## Worked problem: critical thickness for self-peeling of a novolac-based particle-removal film on silicon nitride

### Statement

A novolac-based film has been coated and dried on a silicon wafer that carries a silicon nitride layer. Particles on the nitride are embedded in the film and are to leave with it. The film is under equal biaxial tension and is already detached along one straight edge. It peels by itself if the elastic energy released at the front pays for the separation of the interface.

The film is treated as a model system with the following data. Parameters marked "assumed" belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Film thickness | $h$ | 160 nm | given |
| Initial temperature | $T_0$ | 293 K | given |
| Temperature after cooling | $T_1$ | 275 K | given |
| Areal density of embedded particles | $n$ | 10⁶ cm⁻² | given |
| Young's modulus of the film | $E$ | 4 GPa | assumed |
| Poisson's ratio of the film | $\nu$ | 0.35 | assumed |
| Tensile film stress at $T_0$ | $\sigma_0$ | 20 MPa | assumed |
| Interface fracture energy | $\Gamma$ | 0.01 J/m² | assumed |
| Linear expansion coefficient of the film | $\alpha_f$ | 50 ppm/K | assumed |
| Extra work to separate one particle from the nitride | $w$ | 10⁻¹⁷ J | assumed |
| Linear expansion coefficient of silicon | $\alpha_s$ | 2.6 ppm/K | compiled value at 293 K, Kaye and Laby Online (NPL) |

Here 1 ppm/K means $10^{-6}\ \mathrm{K^{-1}}$.

1. Derive the critical thickness $h_c$ for steady peeling in plane strain.
2. Decide whether the film peels at $T_0$, leaving the particles out of the energy balance.
3. Find the stress and the temperature at which the film of thickness $h$ reaches the peeling threshold on cooling.
4. Decide whether it peels at $T_1$, and find the energy surplus per unit area.
5. Include the extra work for the particles at $T_1$. Find the particle density at which the energy surplus is used up.

### Premises and conventions

Tensile stress and extension are positive. The $x$ axis points in the direction in which the peeling front advances, the $y$ axis runs along the front, and the $z$ axis is normal to the wafer. The quantities $G$ and $\Gamma$ are energies per unit area of interface.

The film is homogeneous, isotropic and linearly elastic, with small strains. Its elastic strain is measured from its stress-free state, which is uniform through the thickness. The wafer, including its nitride layer, is rigid: the film's load does not strain it. It can still contract thermally, and the nitride layer follows the in-plane contraction of the silicon.

The front is straight and long in $y$. Peeling leaves the strain $\varepsilon_{yy}$ unchanged, which is the plane-strain condition. The detached part is long enough in $x$ for the field around the front to move without changing its form. The detached faces and the free edge carry no load. Peeling is quasi-static and isothermal, and $E$, $\nu$, $\Gamma$, $\alpha_f$ and $\alpha_s$ are constant over the temperature interval.

### Solution 1: the critical thickness

**The bonded film.** Far ahead of the front the stresses are

$$
\sigma_{xx}=\sigma_{yy}=\sigma,\qquad \sigma_{zz}=0 .
$$

Hooke's law for a film with $\sigma_{zz}=0$ reads

$$
\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E},\qquad
\varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}.
$$

Both in-plane elastic strains therefore equal

$$
\varepsilon_0=\frac{(1-\nu)\sigma}{E}.
$$

The elastic energy per unit volume is

$$
u_1=\frac12\left(\sigma_{xx}\varepsilon_{xx}+\sigma_{yy}\varepsilon_{yy}\right)
=\frac{(1-\nu)\sigma^2}{E}.
$$

**The detached film.** Far behind the front, the stress $\sigma_{xx}$ has no resultant force and no resultant moment, because the edge and faces are free. The stress-free state is uniform through the thickness and the strain of a thin film varies linearly with $z$, so $\sigma_{xx}$ can be written as $a+bz'$, with $z'$ measured from the film's midplane. Zero force gives $ah=0$, and zero moment gives $bh^3/12=0$. Hence $a=b=0$: the stress $\sigma_{xx}$ vanishes throughout the thickness, and the detached film has no bending energy.

The strain along the front keeps its value $\varepsilon_{yy}=\varepsilon_0$. With $\sigma_{xx}=0$, Hooke's law gives

$$
\sigma_{yy}=E\varepsilon_0=(1-\nu)\sigma .
$$

The detached film thus retains the energy density

$$
u_2=\frac{\sigma_{yy}^2}{2E}=\frac{(1-\nu)^2\sigma^2}{2E}.
$$

**Energy release.** Let the front advance by $da$. The field around the front moves with it and keeps its energy. The net change is the conversion of a length $da$ of bonded film into detached film. The rigid wafer does no work, the free surfaces carry no load, and the stress along $y$ does no work because $\varepsilon_{yy}$ is fixed. The energy released per unit area of interface is therefore

$$
\begin{aligned}
G&=h(u_1-u_2)\\
&=\frac{h\sigma^2}{E}\left[(1-\nu)-\frac{(1-\nu)^2}{2}\right]\\
&=\frac{h\sigma^2}{2E}(1-\nu)(1+\nu)
=\frac{(1-\nu^2)\sigma^2h}{2E}.
\end{aligned}
$$

**Second derivation by unloading.** The same result follows from a film element whose stress $\sigma_{xx}=s$ is lowered from $\sigma$ to zero at fixed $\varepsilon_{yy}=\varepsilon_0$. Hooke's law gives

$$
\sigma_{yy}=\nu s+(1-\nu)\sigma,\qquad
\varepsilon_{xx}=\frac{(1-\nu^2)s-\nu(1-\nu)\sigma}{E}.
$$

The work delivered per unit volume during unloading is

$$
\int_0^\sigma s\,\frac{d\varepsilon_{xx}}{ds}\,ds
=\frac{1-\nu^2}{E}\int_0^\sigma s\,ds
=\frac{(1-\nu^2)\sigma^2}{2E}.
$$

Multiplication by $h$ gives $G$ again.

**Threshold.** At the threshold the released energy equals the fracture energy, $G=\Gamma$. Solving for the thickness gives

$$
\boxed{h_c=\frac{2E\Gamma}{(1-\nu^2)\sigma^2}}.
$$

For $h>h_c$ the released energy exceeds $\Gamma$ and the film peels. For $h<h_c$ it is too small to advance the front. At $h=h_c$ the front is in neutral energy balance.

The units agree: $\Gamma$ has the unit $\mathrm{J/m^2}=\mathrm{Pa\,m}$, so that $E\Gamma/\sigma^2$ has the unit $\mathrm{Pa^2\,m/Pa^2}=\mathrm{m}$.

### Solution 2: the film at the initial temperature

At $T_0$ the stress is $\sigma_0$. The numerator of the critical thickness is

$2E\Gamma$ = 2 × (4 GPa) × (0.01 J/m²) = 8.00 × 10⁷ Pa² m.

The denominator is

$(1-\nu^2)\sigma_0^2$ = (1 − 0.35²) × (20 MPa)² = 3.51 × 10¹⁴ Pa².

Their quotient is

$h_c(T_0)$ = 2.28 × 10⁻⁷ m = **228 nm**.

The film thickness of 160 nm is smaller. The film does not peel at 293 K.

The energy release rate leads to the same decision:

$G(T_0)$ = 0.00702 J/m², which is less than $\Gamma$ = 0.01 J/m².

The stress retained along the front matters here. If the whole stored energy $hu_1$ were counted as released, the condition $hu_1=\Gamma$ would give

$$
h_{\mathrm{full}}=\frac{E\Gamma}{(1-\nu)\sigma^2}
=\frac{1+\nu}{2}\,h_c .
$$

Its value at $T_0$ is 154 nm. The film is thicker than this, so this energy count would predict peeling. It contradicts the plane-strain condition, because it leaves out the energy density $u_2$ that remains in the detached film.

### Solution 3: threshold stress and temperature

For a fixed thickness, $G=\Gamma$ gives the threshold stress

$$
\sigma_c=\sqrt{\frac{2E\Gamma}{(1-\nu^2)h}} .
$$

With the numerator found above and $h$ = 160 nm,

$\sigma_c$ = 2.39 × 10⁷ Pa = **23.9 MPa**.

The stress must rise by

$\sigma_c-\sigma_0$ = 3.87 MPa.

**Stress produced by cooling.** Let the temperature fall from $T_0$ to $T$ while the film is bonded. The wafer contracts by the strain $\alpha_s(T_0-T)$ in both in-plane directions. The stress-free film would contract by $\alpha_f(T_0-T)$. Bonding makes the film follow the wafer, so its elastic strain in each in-plane direction increases by

$$
\Delta\varepsilon=(\alpha_f-\alpha_s)(T_0-T).
$$

The relation between equal biaxial stress and strain, $\sigma=E\varepsilon/(1-\nu)$, then gives

$$
\sigma(T)=\sigma_0+\frac{E(\alpha_f-\alpha_s)}{1-\nu}(T_0-T).
$$

The difference of the expansion coefficients is

$\alpha_f-\alpha_s$ = 50 ppm/K − 2.6 ppm/K = 47.4 ppm/K.

It is positive, so cooling increases the tension. The increase per kelvin of cooling is

$E(\alpha_f-\alpha_s)/(1-\nu)$ = 0.292 MPa/K.

Setting $\sigma(T_c)=\sigma_c$ yields

$$
T_c=T_0-\frac{(1-\nu)(\sigma_c-\sigma_0)}{E(\alpha_f-\alpha_s)} .
$$

The required cooling is

$T_0-T_c$ = (3.87 MPa) / (0.292 MPa/K) = 13.3 K.

The threshold temperature is therefore

$T_c$ = **279.7 K**.

In this model the film peels below $T_c$ and remains bonded above it, within the temperature interval considered.

The critical thickness falls as the film cools and crosses the film thickness $h$ = 160 nm at $T_c$; to the left of the crossing the film peels, to the right it stays bonded. The curve is $h_c$ evaluated at the stress $\sigma(T)$, without particle work. Held fixed are $E$ = 4 GPa, $\nu$ = 0.35, $\Gamma$ = 0.01 J/m², the initial stress $\sigma_0$ = 20 MPa at $T_0$ = 293 K, and $\alpha_f-\alpha_s$ = 47.4 ppm/K.

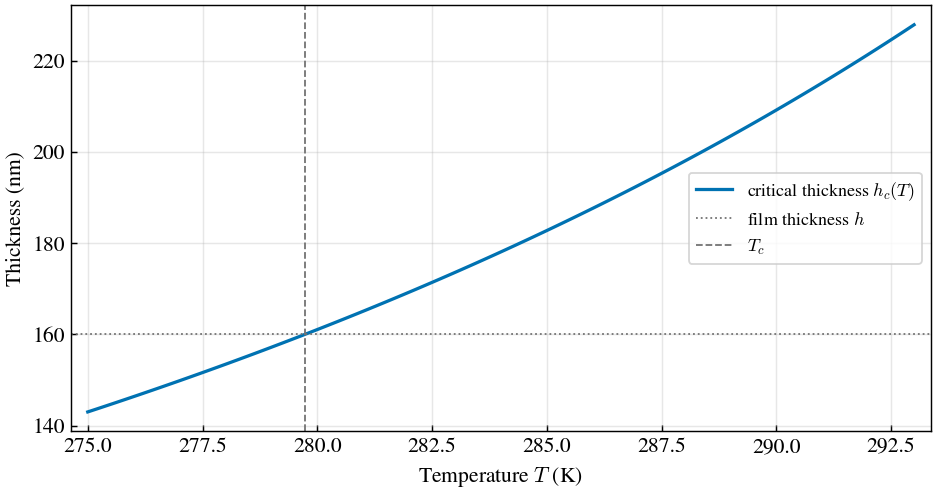

### Solution 4: the film after cooling

The temperature $T_1$ = 275 K lies below $T_c$. The cooling from $T_0$ to $T_1$ is 18 K, and the film stress becomes

$\sigma(T_1)$ = 20 MPa + (0.292 MPa/K) × (18 K) = 25.3 MPa.

The critical thickness at this stress is

$h_c(T_1)$ = (8.00 × 10⁷ Pa² m) / (5.59 × 10¹⁴ Pa²) = **143 nm**.

This is less than the film thickness of 160 nm. **The film peels at 275 K.**

The energy release rate is

$$
G(T_1)=\frac{(1-\nu^2)\sigma(T_1)^2h}{2E},
$$

with the value 0.0112 J/m². After the interface has been separated, the surplus is

$G(T_1)-\Gamma$ = **0.00119 J/m²**.

The change of decision comes from the stress. At fixed $E$, $\nu$ and $\Gamma$, the formula gives

$$
\frac{h_c(T_1)}{h_c(T_0)}=\left(\frac{\sigma_0}{\sigma(T_1)}\right)^2 .
$$

This ratio is 0.627.

### Solution 5: the work for the particles

Let every embedded particle leave the nitride with the film. The work $w$ is counted per particle and in addition to the energy $\Gamma$ already counted over the whole interface. The particles are distributed evenly, and the film's stored energy per unit area is taken to be that of the particle-free film.

An interface area $A$ contains $nA$ particles. Its separation requires the work $\Gamma A+nwA$. The average work per unit area is therefore

$$
\Gamma_{\mathrm{av}}=\Gamma+nw .
$$

The contribution of the particles is

$nw$ = (1.00 × 10¹⁰ m⁻²) × (10⁻¹⁷ J) = 1.00 × 10⁻⁷ J/m².

Relative to the interface fracture energy it is

$nw/\Gamma$ = 1.00 × 10⁻⁵.

Replacing $\Gamma$ by $\Gamma_{\mathrm{av}}$ in the average energy balance multiplies the critical thickness by $1+nw/\Gamma$. The resulting value at $T_1$ is still below the film thickness. The released energy thus covers the average work of separating both the interface and the particles.

The surplus is used up at the density $n_{\max}$ for which $G(T_1)=\Gamma+n_{\max}w$:

$$
n_{\max}=\frac{G(T_1)-\Gamma}{w}.
$$

With the surplus from Solution 4,

$n_{\max}$ = (0.00119 J/m²) / (10⁻¹⁷ J) = 1.19 × 10¹⁴ m⁻² = **1.19 × 10¹⁰ cm⁻²**.

The given density is lower. This is a condition on the average energy; it does not determine the local force on an individual particle.

### Results

| Quantity | At $T_0$ = 293 K | At $T_1$ = 275 K |
|---|---|---|
| Film stress | 20 MPa | 25.3 MPa |
| Critical thickness without particle work | 228 nm | 143 nm |
| Film thickness | 160 nm | 160 nm |
| Energy release rate | 0.00702 J/m² | 0.0112 J/m² |
| Steady peeling | no | yes |

The transition occurs at $T_c$ = 279.7 K. These values are results of the film model with the assumed parameters stated above.